The barrier-sum rule for dual-silicide contacts

Conventions and premises

A dual-silicide scheme contacts the n-type regions of a semiconductor with one metallic silicide, metal 1, and the p-type regions with another, metal 2. The quantity sought is the electron barrier of the first contact plus the hole barrier of the second.

Work functions, barriers and band bendings are energies. The elementary charge is e > 0, kB is the Boltzmann constant and T the temperature. The semiconductor has a band gap Eg and an electron affinity χ, both the same in its n-type and p-type regions. Ec and Ev denote the band edges at its surface, and EF is the Fermi level. Each contact is planar and, unless a bias is stated, in equilibrium. The model rests on four premises.

(i) A metal of work function W carries its charge on its surface. It is separated from the semiconductor by a charge-free layer of thickness δ and permittivity εᵢ.

(ii) The semiconductor surface carries interface states with a constant density D per unit area and unit energy throughout the gap. They are filled below EF and empty above it. They are neutral as a whole when EF coincides with the neutrality level E₀, which lies in the gap at a depth Φ₀ = Ec − E₀.

(iii) At the surface, EF lies inside the gap.

(iv) The barriers are measured to the band edges at the surface, without image-force lowering. The electron barrier is bₙ = Ec − EF and the hole barrier is bₚ = EF − Ev.

Problem 1. The line-up at a single contact

Relate the two barriers of one contact to each other. Then express bₙ through W, χ and the total charge Q per unit area on the semiconductor side of the layer.

Solution. When the two definitions in (iv) are added, the Fermi level cancels:

bₙ + bₚ = Ec − Ev = Eg.   (1)

Any change that lowers the electron barrier of a contact therefore raises the hole barrier of that contact by the same amount.

The local vacuum level lies at EF + W on the metal side of the layer and at Ec + χ on the semiconductor side. Let Δ be the first of these minus the second, that is, the drop of the electron's potential energy across the layer. Then Δ = W − χ − (Ec − EF), or

bₙ = W − χ − Δ.   (2)

The contact is neutral as a whole, so the metal carries the charge −Q per unit area. By Gauss's law the field in the layer is Q/εᵢ, counted positive from the semiconductor towards the metal. The electrostatic potential of the semiconductor surface thus exceeds that of the metal by Qδ/εᵢ. An electron has charge −e, so its potential energy is lower on the semiconductor side by

Δ = eQδ/εᵢ.   (3)

A positive charge on the semiconductor side lowers the electron barrier, and a negative charge raises it. For Q = 0, Eq. (2) becomes the Schottky–Mott relation bₙ = W − χ.

Problem 2. The linear pinning factor

Write Q = Qᵢ + Qₛ, where Qᵢ is the charge in the interface states and Qₛ the space charge in the semiconductor, both per unit area. Solve for bₙ. Show that for Qₛ = 0 both barriers are linear in W, and give the range of W in which this holds.

Solution. The Fermi level lies above the neutrality level by EF − E₀ = Φ₀ − bₙ. By (ii), each state filled above E₀ contributes the charge −e and each state emptied below E₀ contributes +e. In both cases

Qᵢ = −eD(EF − E₀) = eD(bₙ − Φ₀).   (4)

Insert Eqs. (3) and (4) into Eq. (2) and introduce the pure number γ = e²Dδ/εᵢ:

bₙ = W − χ − γ(bₙ − Φ₀) − eδQₛ/εᵢ.

Collecting the terms in bₙ and dividing by 1 + γ gives

bₙ = S(W − χ) + (1 − S)Φ₀ − SeδQₛ/εᵢ,   (5)

where the pinning factor is

S = 1/(1 + γ) = 1/(1 + e²Dδ/εᵢ).   (6)

The barriers for Qₛ = 0 are called the flat-band barriers and are written φₙ and φₚ. Define W₀ = χ + Φ₀, the depth of the neutrality level below the vacuum level of the semiconductor. Equations (5) and (1) then give

φₙ(W) = Φ₀ + S(W − W₀),
φₚ(W) = Eg − Φ₀ − S(W − W₀).   (7)

The two lines have the slopes +S and −S. For D = 0 the factor is S = 1, and the Schottky–Mott relation returns. For D → ∞ it tends to zero and φₙ tends to Φ₀ whatever the metal: the Fermi level is pinned at the neutrality level. A metal with W = W₀ leaves the interface states neutral and has φₙ = Φ₀ at every D.

Premise (iii) demands 0 < φₙ < Eg. The range of Eq. (7) is therefore

−Φ₀ < S(W − W₀) < Eg − Φ₀.   (8)

Problem 3. The sum rule

Metals of work functions W₁ and W₂ form the n-contact and the p-contact on the same semiconductor. The two interfaces have the same S and the same Φ₀, and both satisfy Eq. (8). Find the sum Σ = φₙ(W₁) + φₚ(W₂). Deduce a necessary condition for neither barrier to exceed a target value φₜ.

Solution. Take the first line of Eq. (7) at W₁ and the second at W₂:

Σ = Φ₀ + S(W₁ − W₀) + Eg − Φ₀ − S(W₂ − W₀).

The terms in Φ₀ and W₀ cancel, which leaves the barrier-sum rule

Σ = φₙ(W₁) + φₚ(W₂) = Eg − S(W₂ − W₁).   (9)

By Eq. (7), the Fermi level stands higher in the gap at contact 1 than at contact 2 by S(W₂ − W₁). This is the part of the gap that neither barrier covers. The electron affinity and the neutrality level decide how Σ is divided between the contacts, but at given S they do not enter Σ itself.

For a single metal on both regions, W₁ = W₂, the rule reduces to Eq. (1). The sum falls below Eg when the metal of lower work function is placed on the n-type region. Exchanging the two metals reverses the sign of the second term and puts the sum above Eg by the same amount. Within the range (8) both barriers are positive, so S(W₂ − W₁) < Eg there.

The larger of two numbers is at least their mean. Hence

max(φₙ, φₚ) ≥ Σ/2,

with equality when the barriers are equal. Here and below, φₙ without an argument belongs to contact 1 and φₚ to contact 2. If neither barrier is to exceed φₜ, then Σ ≤ 2φₜ, and Eq. (9) requires

S(W₂ − W₁) ≥ Eg − 2φₜ.   (10)

Problem 4. What interface engineering does to the sum

(a) Let D be reduced equally at both interfaces, with W₂ > W₁. Find the effect on the sum and on each barrier.

(b) Let a fixed dipole sheet be placed inside the layer, where it adds a step P to Δ and leaves δ/εᵢ unchanged. Find Σ when the two interfaces share S but have their own steps P₁, P₂ and their own neutrality depths Φ₁, Φ₂.

(c) Find Σ when the interfaces share Φ₀ and have no dipole sheets, but have different pinning factors S₁ and S₂.

Premise (iii) is to hold at both contacts in each case.

Solution. (a) By Eq. (6), reducing D raises S. Differentiating Eqs. (7) and (9) at fixed Φ₀ gives

dφₙ/dS = −(W₀ − W₁),
dφₚ/dS = −(W₂ − W₀),
dΣ/dS = −(W₂ − W₁).   (11)

The sum falls as S rises. Both barriers fall if W₁ < W₀ < W₂. If W₀ lies outside the interval between the two work functions, one barrier rises while the other falls by a larger amount. For a single metal the last derivative vanishes, so weaker pinning shifts the barrier from one carrier type to the other and leaves the sum at Eg.

(b) With the sheet, Eq. (3) becomes Δ = eQδ/εᵢ + P. In Eq. (2) this is equivalent to replacing W by W − P. Equation (5) with Qₛ = 0, together with Eq. (1), gives

φₙ = S(W₁ − P₁ − χ) + (1 − S)Φ₁,
φₚ = Eg − S(W₂ − P₂ − χ) − (1 − S)Φ₂.

Their sum is

Σ = Eg − S(W₂ − W₁) − S(P₁ − P₂) + (1 − S)(Φ₁ − Φ₂).   (12)

A step P common to both contacts lowers φₙ by SP, raises φₚ by SP and leaves Σ unchanged. Unequal steps with P₁ > P₂ lower the sum, and the interface states screen their effect by the same factor S as they screen the work functions. The last term shows why Problem 3 needs a common neutrality level as well as a common slope: for S < 1, a difference between the two levels enters the sum with the weight 1 − S.

(c) Equation (7), with each contact's own factor, gives

Σ = Eg + S₁(W₁ − W₀) − S₂(W₂ − W₀).

Introduce the means Sₘ = (S₁ + S₂)/2 and Wₘ = (W₁ + W₂)/2. Substituting S₁ = Sₘ + (S₁ − S₂)/2 and S₂ = Sₘ − (S₁ − S₂)/2 yields

Σ = Eg − Sₘ(W₂ − W₁) + (S₁ − S₂)(Wₘ − W₀).   (13)

With unequal slopes the sum depends on W₀. It keeps the form of Eq. (9), with the mean slope, when the two work functions lie symmetrically about W₀.

Problem 5. The correction from the space charge

Return to the interfaces of Problem 3. Let the n-type region contain a uniform density N of ionized donors and the p-type region the same density of ionized acceptors. In the bulk of each region the Fermi level lies in the gap, at a distance ξ from the majority-carrier band edge, and both flat-band barriers exceed ξ. The semiconductor has permittivity εₛ. In the depletion approximation, in which the depleted zone holds the dopant charge and no free carriers, find the sum of the two equilibrium barriers and bound its departure from Eq. (9).

Solution. Let b be the majority-carrier barrier of either contact, so that the band bending is b − ξ. In a depleted zone of width w, Gauss's law gives a field of magnitude eN(w − x)/εₛ at depth x. Multiplying by e and integrating from 0 to w gives

b − ξ = e²Nw²/(2εₛ).

The space charge therefore has the magnitude

|Qₛ| = eNw = √[2εₛN(b − ξ)].

At the n-contact Qₛ is positive, and by Eq. (5) it lowers the electron barrier by Seδ|Qₛ|/εᵢ. At the p-contact Qₛ is negative. It raises the electron barrier there and so, by Eq. (1), lowers the hole barrier by Seδ|Qₛ|/εᵢ. Both contacts thus obey one equation, in which φ is the respective flat-band barrier and a is an energy:

b = φ − √[a(b − ξ)],   a = 2εₛN(Seδ/εᵢ)².   (14)

Write b = φ − η. The lowering η is positive and satisfies η² = a(φ − ξ − η). The positive root of this quadratic is

η = {√[a² + 4a(φ − ξ)] − a}/2.   (15)

With ηₙ and ηₚ the values at the two contacts, the equilibrium barriers add up to

bₙ(W₁) + bₚ(W₂) = Σ − ηₙ − ηₚ.   (16)

The two corrections have the same sign, although the two space charges have opposite signs. The quadratic also shows that η < √[a(φ − ξ)]. For positive y and z one has √y + √z ≤ √[2(y + z)], so that

0 < ηₙ + ηₚ < √[2a(Σ − 2ξ)].   (17)

The bound contains the two barriers through their sum. Since a is proportional to N, the bound at fixed ξ is proportional to √N. It applies as long as both flat-band barriers exceed ξ.

Problem 6. From the barrier sum to the contact resistivities

Suppose that the carriers pass freely through the thin layer and cross each barrier by thermionic emission, with b ≫ kBT. The current density at a forward bias V is then

J = AT² exp(−b/kBT) [exp(eV/kBT) − 1],

where the Richardson constant A is Aₙ for electrons and Aₚ for holes. Find the geometric mean of the two contact resistivities, defined by ρ = (dJ/dV)⁻¹ at V = 0. Using the flat-band barriers, find the common dipole step P that minimizes ρₙ + ρₚ.

Solution. The square bracket vanishes at V = 0, so a bias dependence of b does not contribute to the derivative there. The derivative is (eAT/kB) exp(−b/kBT), and

ρ = [kB/(eAT)] exp(b/kBT).   (18)

In the product ρₙρₚ the barriers add. With the flat-band barriers and Eq. (9), the geometric mean ρₘ = √(ρₙρₚ) is

ρₘ = {kB/[eT√(AₙAₚ)]} exp{[Eg − S(W₂ − W₁)]/(2kBT)}.   (19)

Relative to a single metal on both regions, the pair of metals divides ρₘ by

G = exp[S(W₂ − W₁)/(2kBT)].   (20)

By Eq. (16), including the space charge multiplies ρₘ by the further factor

f = exp[−(ηₙ + ηₚ)/(2kBT)].   (21)

By Problem 4(b), a common step P multiplies ρₙ by exp(−SP/kBT) and ρₚ by exp(+SP/kBT), so it leaves ρₘ fixed. The inequality of the arithmetic and geometric means gives ρₙ + ρₚ ≥ 2ρₘ, with equality for ρₙ = ρₚ. By Eq. (18) the two resistivities are equal when the shifted barriers satisfy

(φₙ − SP) − (φₚ + SP) = kBT ln(Aₙ/Aₚ).

The minimizing step is therefore

P* = [φₙ − φₚ − kBT ln(Aₙ/Aₚ)]/(2S),   (22)

provided that the shifted barriers still meet the premises. The barrier sum thus fixes the least value, 2ρₘ, to which a common dipole can bring ρₙ + ρₚ.

Problem 7. Ytterbium silicide and iridium silicide on silicon

Take ytterbium silicide as the n-contact and iridium silicide as the p-contact on silicon at T = 300 K. For silicon use the compiled values Eg = 1.12 eV (Wing 2021) and εₛ/ε₀ = 11.7 (Ioffe Institute), where ε₀ is the vacuum permittivity.

Represent the silicides by two model metals with the assumed work functions W₁ = 3.7 eV for ytterbium silicide and W₂ = 5.0 eV for iridium silicide. The following parameters are also assumed, so the results are those of this model:

Line-up: χ = 4.0 eV and Φ₀ = 0.8 eV.
Layer: δ = 0.5 nm and εᵢ/ε₀ = 4.
Interface states, case I: D = 10¹⁴ cm⁻² eV⁻¹ at both contacts.
Interface states, case II (passivated): D = 5 × 10¹³ cm⁻² eV⁻¹ at both contacts.
Doping: N = 10¹⁷ cm⁻³ and ξ = 0.12 eV.
Richardson constants: Aₙ = 100 A cm⁻² K⁻² and Aₚ = 30 A cm⁻² K⁻².

(a) Find S, the flat-band barriers and their sum in both cases, and decide whether both barriers can be kept at or below φₜ = 0.3 eV.
(b) Find the sum if the ytterbium silicide contact is passivated and the other is left as in case I.
(c) Find the space-charge correction.
(d) Find the contact resistivities and the best common dipole step.
(e) Find how far further passivation can lower the sum within the range (8).

Solution. (a) The work functions differ by W₂ − W₁ = 1.30 eV. The neutrality level lies at W₀ = 4.80 eV, between them, so by Eq. (11) passivation lowers both barriers. Equations (6) and (7) give

Case I: γ = 2.26, S = 0.307, φₙ = 0.463 eV, φₚ = 0.259 eV.
Case II: γ = 1.13, S = 0.469, φₙ = 0.284 eV, φₚ = 0.226 eV.

The sum rule (9) gives the sums without the use of χ or Φ₀:

Case I: Σ = 1.12 eV − 0.399 eV = 0.721 eV.
Case II: Σ = 1.12 eV − 0.610 eV = 0.510 eV.

Condition (10) requires S ≥ 0.400. Case I fails it: however a common dipole divides the sum, the larger barrier is at least 0.361 eV. Case II meets the condition, and both of its barriers lie below the target.

(b) Now S₁ = 0.469 and S₂ = 0.307. With Sₘ = 0.388 and Wₘ = 4.35 eV, Eq. (13) gives Σ = 0.542 eV. By Eq. (11), the n-contact supplies the fraction (W₀ − W₁)/(W₂ − W₁) = 0.85 of the whole reduction from case I to case II. It supplies the larger part because W₁ lies farther from W₀ than W₂ does.

(c) All four flat-band barriers of part (a) exceed ξ, so Problem 5 applies. Equations (14) and (15) give

Case I: a = 0.0622 meV, ηₙ = 4.59 meV, ηₚ = 2.91 meV.
Case II: a = 0.146 meV, ηₙ = 4.81 meV, ηₚ = 3.86 meV.

The sum is lowered by 7.49 meV in case I and by 8.67 meV in case II. These values lie below the bounds of Eq. (17), which are 7.74 meV and 8.87 meV. They amount to 1.0 % and 1.7 % of the respective flat-band sums.

(d) The thermal energy is kBT = 25.9 meV, and the smallest of the four flat-band barriers is 8.7 times as large. With the flat-band barriers, Eqs. (18) and (19) give

Case I: ρₙ = 0.17 Ω cm², ρₚ = 2.1 × 10⁻⁴ Ω cm², ρₘ = 0.0060 Ω cm².
Case II: ρₙ = 1.7 × 10⁻⁴ Ω cm², ρₚ = 6.0 × 10⁻⁵ Ω cm², ρₘ = 1.0 × 10⁻⁴ Ω cm².

Either model silicide used alone on both regions would give ρₘ = 13 Ω cm² in both cases. By Eq. (20), the pair divides this value by G = 2200 in case I and by G = 1.3 × 10⁵ in case II. The space-charge factors of Eq. (21) are f = 0.865 and f = 0.846.

In case I the n-contact dominates the total ρₙ + ρₚ = 0.17 Ω cm². Equation (22) gives P* = 0.282 eV. This step moves the barriers to 0.376 eV for electrons and 0.345 eV for holes, both inside the gap, and brings the total down to 2ρₘ = 0.012 Ω cm². Case II, without any dipole, has the total 2.3 × 10⁻⁴ Ω cm². Passivation, which lowers Σ, thus takes the total below the least value that a common dipole can reach in case I.

(e) As S rises further, the electron barrier of Eq. (7) reaches zero at

S = Φ₀/(W₀ − W₁) = 0.727.

By Eq. (6) this corresponds to D = εᵢ(1/S − 1)/(e²δ) = 1.7 × 10¹³ cm⁻² eV⁻¹. The hole barrier is still positive at that point, so it is the n-contact that ends the range (8), and the whole sum then resides at the p-contact. For the model pair of ytterbium silicide and iridium silicide on silicon, the rule Σ = Eg − S(W₂ − W₁) therefore runs from 1.12 eV in the limit of complete pinning, through 0.721 eV in case I and 0.510 eV in case II, to a lower limit of 0.175 eV.

Both flat-band barriers and their sum fall linearly as the pinning weakens, and φₙ supplies most of the drop. The figure shows them against S over the range (8), at fixed W₁ = 3.7 eV, W₂ = 5.0 eV, χ = 4.0 eV and Φ₀ = 0.8 eV. The sum passes 2φₜ at S = 0.400, but without a dipole φₙ reaches the target only at S = 0.455, just short of case II, so condition (10) is necessary but not sufficient.

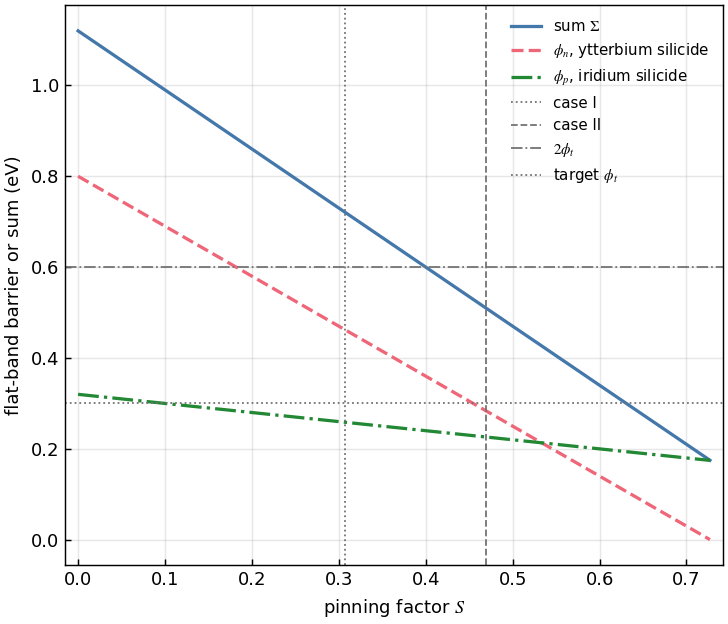

